# Noise of direct and deviational phonon Monte Carlo in a nanoporous silicon membrane

## Problem

A nanoporous silicon membrane fills $0<x<L$, with $L=$ 200 nm. Each face touches a black reservoir, which emits phonons in equilibrium at its own temperature and absorbs those that reach it. The left reservoir is at $T_h=T+\Delta T/2$ and the right one at $T_c=T-\Delta T/2$, with $T=$ 300 K and $\Delta T=$ 0.1 K. The state is steady, and heat flux counts as positive toward $+x$.

The membrane is described by the following model, and all results below are the model's.

- The phonons form three Debye branches with a common speed, assumed to be $v=$ 6000 m/s. The cutoff is $\hbar\omega_D=k_B\Theta$, with the Debye temperature of silicon $\Theta=$ 645 K (compiled value, Råsander 2015).
- Energy travels in two streams, $j_+(x)$ to the right and $j_-(x)$ to the left, both in W/m². Scattering is elastic and reverses a phonon with probability $dx/\lambda$ in a step $dx$. The backscattering length $\lambda$ is the same for all frequencies, all positions and both directions.
- The solid and the pores scatter independently, so $1/\lambda=1/\lambda_b+1/\lambda_p$. The pores are smeared over the volume, with an assumed $\lambda_p=$ 50 nm. The length $\lambda_b$ is fixed by giving a thick slab without pores the conductivity of silicon, $\kappa=$ 130 W/(m K) (compiled value, Ioffe Institute, adopted here at $T$).

A Monte Carlo run follows $N$ independent particles. A *direct* run samples the full streams. A *deviational* run samples their departure from equilibrium at a reference temperature $T_r$, with $T_r=T$ unless stated otherwise.

**(a)** Find the heat flux.

**(b)** Derive its relative standard error in each kind of run, and find the $N$ that brings this error to $\varepsilon_0=$ 0.01.

**(c)** Find how these particle numbers behave as $\Delta T\to0$.

**(d)** Repeat the deviational run with $T_r=$ 295 K.

**(e)** Find the standard error of the temperature at the midplane.

## Solution

### (a) The signal

**What a reservoir emits.** Each branch has $\omega^2/(2\pi^2v^3)$ modes per unit volume and unit angular frequency. Averaged over all directions, with those that point away from the membrane counted as zero, the velocity component into the membrane is $v/4$. Energy is counted from the ground state. With $u=\omega/\omega_D$, the emitted flux is

$$J(T)=B\int_0^1\frac{u^3\,du}{e^{u\Theta/T}-1},\qquad B=\frac{3(k_B\Theta)^4}{8\pi^2\hbar^3v^2}.\tag{1}$$

The data give $B=$ 5.66 × 10¹² W/m² and $J(T)=$ 3.63 × 10¹¹ W/m².

**Its slope needs no second integral.** The occupation $n=1/(e^{u\Theta/T}-1)$ depends on $u/T$, so $T\,\partial n/\partial T=-u\,\partial n/\partial u$. One integration by parts then gives, for $J'=dJ/dT$,

$$TJ'=4J-\frac{B}{e^{\Theta/T}-1}.\tag{2}$$

Hence $J'=$ 2.35 × 10⁹ W/(m² K). Write $J_h=J(T_h)$ and $J_c=J(T_c)$. Equation (1) gives their difference as $\Delta J=J_h-J_c=$ 2.35 × 10⁸ W/m².

**What gets through.** Each stream loses its reversed phonons to the other:

$$\frac{dj_+}{dx}=\frac{dj_-}{dx}=-\frac{j_+-j_-}{\lambda},\qquad j_+(0)=J_h,\quad j_-(L)=J_c.\tag{3}$$

The net flux $q=j_+-j_-$ is therefore constant, and $j_+(L)=J_h-qL/\lambda$. Equating this to $J_c+q$ gives

$$q=p\,\Delta J,\qquad p=\frac{1}{1+s},\qquad s=\frac{L}{\lambda}.\tag{4}$$

Setting $J_c=0$ identifies $p$ as the probability that an emitted phonon crosses the membrane. By mirror symmetry it has the same value from either side.

**Where the bulk conductivity enters.** For $L\gg\lambda$ and a small drop, equation (4) becomes Fourier's law, $q=\lambda J'\Delta T/L$. The slab without pores thus has $\lambda_b=\kappa/J'=$ 55.4 nm. With the pores, $\lambda=$ 26.3 nm, $s=$ 7.61 and $p=$ 0.116. The heat flux is

$q=$ 2.73 × 10⁷ W/m².

This is the fraction 7.52 × 10⁻⁵ of what one reservoir emits.

### (b) The noise

**Why equilibrium may be subtracted.** The constant pair $j_+=j_-=J_r$, with $J_r=J(T_r)$, solves the differential equations in (3) and carries no net flux. Those equations are linear, so the deviations $j_\pm-J_r$ obey them too, with the boundary sources

$$a_h=J_h-J_r,\qquad a_c=J_c-J_r.$$

This step involves no expansion in $\Delta T$. The direct run is the special case $J_r=0$, so one calculation covers both methods.

**What a particle is.** Launch $N_h$ particles from the left, each with the weight $a_h/N_h$, and $N_c=N-N_h$ from the right, each with the weight $a_c/N_c$. A weight is a share of flux in W/m², and it is negative when the reservoir is colder than the reference. Each particle flies a distance drawn from an exponential distribution of mean $\lambda$, reverses, and repeats this until it leaves. Its chance of reversing in a step $dx$ is $dx/\lambda$, so the mean weighted currents satisfy the differential equations in (3).

**What is counted.** A particle that returns to its own reservoir crosses any interior plane equally often in both directions and adds nothing to the net flux. A transmitted particle makes one net crossing. If $n_h$ and $n_c$ particles are transmitted from the left and the right, the estimate is

$$\hat q=a_h\frac{n_h}{N_h}-a_c\frac{n_c}{N_c}.\tag{5}$$

It is the same at each plane, so averaging over several planes leaves its noise unchanged.

**Mean and variance.** The counts are independent binomial variables, with means $N_hp$ and $N_cp$ and variances $N_hp(1-p)$ and $N_cp(1-p)$. The mean of $\hat q$ is $p(a_h-a_c)=p\,\Delta J$, so the estimate is unbiased for any reference. Its variance does depend on the reference:

$$\operatorname{Var}\hat q=p(1-p)\left(\frac{a_h^2}{N_h}+\frac{a_c^2}{N_c}\right).\tag{6}$$

In the direct run the means of the two terms in (5) subtract, while their variances add.

**How to share the particles.** Put $f=N_h/N$ and treat it as continuous. The identity

$$\frac{a_h^2}{f}+\frac{a_c^2}{1-f}=\big(|a_h|+|a_c|\big)^2+\frac{\big[\,|a_h|(1-f)-|a_c|f\,\big]^2}{f(1-f)}$$

shows that the variance is least for $f=|a_h|/(|a_h|+|a_c|)$. All weights then have the same magnitude, $w=(|a_h|+|a_c|)/N$. A source of zero strength receives no particles and drops out of (5) and (6). Both methods are given this best allocation from here on.

**The error formula.** Divide the standard deviation by $q=p\,\Delta J$ and use $(1-p)/p=s$. The relative standard error is

$$\varepsilon=\Phi\sqrt{\frac{s}{N}},\qquad \Phi=\frac{|J_h-J_r|+|J_c-J_r|}{J_h-J_c}.\tag{7}$$

The membrane enters through $s$, and the choice of method through $\Phi$. For the direct run, and for a deviational run with $T_c\le T_r\le T_h$,

$$\Phi_{\rm dir}=\frac{J_h+J_c}{J_h-J_c},\qquad \Phi_{\rm dev}=1.\tag{8}$$

By the triangle inequality $\Phi\ge1$, so no other reference does better.

**The numbers.** Here $\Phi_{\rm dir}=$ 3090.0. Solving (7) for $N=s\Phi^2/\varepsilon_0^2$ gives

$N_{\rm dir}=$ 7.27 × 10¹¹ and $N_{\rm dev}=$ 7.61 × 10⁴.

The ratio is $\Phi_{\rm dir}^2=$ 9.55 × 10⁶. The rules of flight do not involve the weight, so this is also the ratio of the mean numbers of flights to be computed. Both $B$ and $s$ cancel from it, and it is independent of the assumed $v$ and $\lambda_p$.

**The same result in counts.** Give both runs $N=N_{\rm dev}$ particles. In the direct run all weights are positive and $\hat q=w(n_h-n_c)$. In the deviational run the cold side launches negative weights, which travel to the left and so add to the flux: $\hat q=w(n_h+n_c)$. The difference and the sum have the same standard deviation, $\sqrt{Np(1-p)}=$ 88.4 particles. The mean of the sum is $pN=$ 8840 particles, whereas that of the difference is $pN/\Phi_{\rm dir}=$ 2.86. The direct run then has $\varepsilon=$ 30.9, and its noise exceeds its signal.

### (c) The limit of a small drop

**Which temperature stands in "$T/\Delta T$".** Taylor expansion about $T$ gives $J_h+J_c=2J+O(\Delta T^2)$ and $\Delta J=J'\Delta T+O(\Delta T^3)$. To leading order in $\Delta T$,

$$\varepsilon_{\rm dir}=\frac{2T_*}{\Delta T}\sqrt{\frac{s}{N}},\qquad N_{\rm dir}=\frac{4s}{\varepsilon_0^2}\left(\frac{T_*}{\Delta T}\right)^2,\qquad T_*=\frac{J}{J'}.\tag{9}$$

Since $J$ is $v/4$ times the thermal energy density, $T_*$ is that energy density divided by the heat capacity per volume. Here $T_*=$ 155 K and $2T_*/\Delta T=$ 3090.0, in agreement with the value of $\Phi_{\rm dir}$ from (8).

**Why $T$ gives the right order.** Equation (2) shows that $TJ'<4J$. For a single mode with $y=u\Theta/T$, one has $T\,\partial n/\partial T=ny/(1-e^{-y})$, which exceeds $n$ because $1-e^{-y}<y$. Integration over the modes gives $TJ'>J$. Together,

$$\frac{T}{4}<T_*<T.$$

Thus $\varepsilon_{\rm dir}$ is $(T/\Delta T)\sqrt{s/N}$ times a factor $2T_*/T$ that lies between $1/2$ and $2$. In this problem the factor is 1.03.

**Why the deviational error stays finite.** As $\Delta T\to0$ at fixed $N$, the direct weight tends to $2J/N$. The absolute noise tends to $2J\sqrt{p(1-p)/N}$ while the signal vanishes. The deviational weight is $\Delta J/N$ and shrinks with the signal. The estimated conductance per area becomes

$$\frac{\hat q}{\Delta T}\to J'\,\frac{n_h+n_c}{N}.$$

Its mean is $pJ'=$ 2.73 × 10⁸ W/(m² K) and its relative error is $\sqrt{s/N}$. The remaining noise is that of deciding which particles get through, so at fixed error $N_{\rm dev}$ grows in proportion to $L/\lambda$.

Equations (1), (7) and (8) give the following particle numbers for the error $\varepsilon_0$.

| $\Delta T$ (K) | $\Phi_{\rm dir}$ | $N_{\rm dir}$ | $N_{\rm dev}$ |
|---|---|---|---|
| 10 | 30.9 | 7.27 × 10⁷ | 7.61 × 10⁴ |
| 1 | 309 | 7.27 × 10⁹ | 7.61 × 10⁴ |
| 0.1 | 3090 | 7.27 × 10¹¹ | 7.61 × 10⁴ |
| 0.01 | 3.09 × 10⁴ | 7.27 × 10¹³ | 7.61 × 10⁴ |

**Where independence was used.** Equation (6) has no covariance term. Suppose instead that $N/2$ trajectories are launched from the left and their mirror images are used from the right. Then $n_h=n_c$, and (5) becomes $\hat q=2\Delta J\,n_h/N$, with relative error $\sqrt{2s/N}$ even at $J_r=0$. The growth of $N_{\rm dir}$ as $(T/\Delta T)^2$ thus rests on sampling the two large opposing fluxes independently.

### (d) A misplaced reference

**Subtracting an equilibrium is not enough.** If $T_r$ lies outside the interval from $T_c$ to $T_h$, the sources $a_h$ and $a_c$ have the same sign, and (5) is again a difference of counts. Equation (7) gives

$$\Phi=\frac{|J_h+J_c-2J_r|}{\Delta J}\simeq\frac{2|T-T_r|}{\Delta T},$$

where the last form is the leading order in $\Delta T$ and $T-T_r$.

For $T_r=$ 295 K the first form yields $\Phi=$ 99.6 and $N=$ 7.56 × 10⁸, which is 9930 times $N_{\rm dev}$. With a fixed $T_r\ne T$, the growth as $\Delta T^{-2}$ returns. The relative error remains bounded as $\Delta T\to0$ when $|T_r-T|$ is at most a fixed multiple of $\Delta T$.

The direct run needs more particles than a deviational run with either $T_r=T$ or $T_r=$ 295 K at every drop in the plot, which shows $N$ from (7) against $\Delta T$ for $\varepsilon_0=$ 0.01, $T=$ 300 K and $s=$ 7.61. As the drop shrinks, $N_{\rm dir}$ grows as $\Delta T^{-2}$, while the run with $T_r=T$ stays at $N_{\rm dev}=$ 7.61 × 10⁴. The misplaced reference costs nothing as long as it lies between $T_c$ and $T_h$, but below $\Delta T=$ 10 K it falls outside that interval and its curve rises parallel to the direct one.

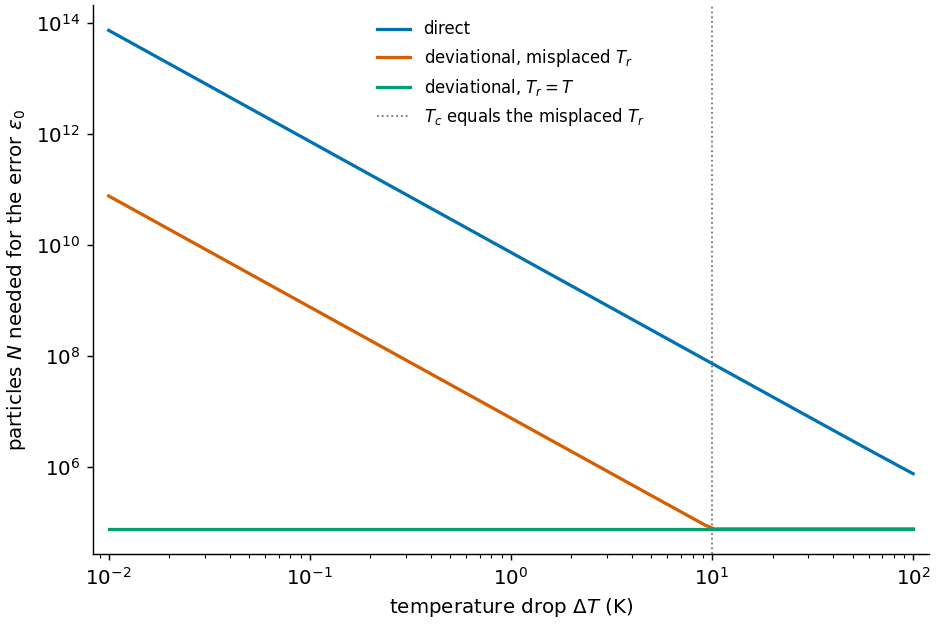

### (e) The midplane temperature

**What temperature means here.** The two streams differ, so a convention is needed. Define $T_m$ by $J(T_m)=J_m=(j_++j_-)/2$ at $x=L/2$. If particle $i$ has the signed weight $w_i=\pm w$ and crosses the midplane $M_i$ times, counting both directions, the estimate is

$$\hat J_m=J_r+\frac12\sum_{i=1}^{N}w_iM_i.$$

**How often a particle crosses.** By (4), half the membrane transmits with probability $t=1/(1+s/2)$, here 0.208. A particle reaches the midplane with this probability. The exponential flight law has no memory, so after each crossing the particle either leaves through the face ahead, with probability $t$, or crosses again, with probability $1-t$. Therefore

$$P(M=0)=1-t,\qquad P(M=k)=t^2(1-t)^{k-1}\quad(k\ge1).$$

Summing the geometric series and its derivatives gives $\langle M\rangle=1$ and $\langle M^2\rangle=(2-t)/t$. Hence $\operatorname{Var}M=2(1-t)/t=s$, for particles from either side.

**The same factor appears.** The mean of $\hat J_m$ is $J_r+(a_h+a_c)/2=(J_h+J_c)/2$, whatever the reference. Its standard deviation is $w\sqrt{Ns}/2$. With $w=\Phi\,\Delta J/N$ and (7), this equals $\varepsilon\,\Delta J/2$. To first order in the drop and in the fluctuation, division by $J'$ converts it to a temperature error:

$$\sigma_T=\frac{\varepsilon\,\Delta J}{2J'}\simeq\frac{\Delta T}{2}\,\Phi\sqrt{\frac{s}{N}}.$$

For the direct run this is $T_*\sqrt{s/N}$, independent of the drop. For the deviational run it is $(\Delta T/2)\sqrt{s/N}$, a fixed fraction of the drop. With $N=$ 7.61 × 10⁴ particles in each, the direct run has $\sigma_T=$ 1.55 K, larger than the whole drop of 0.1 K, and the deviational run has $\sigma_T=$ 5.00 × 10⁻⁴ K.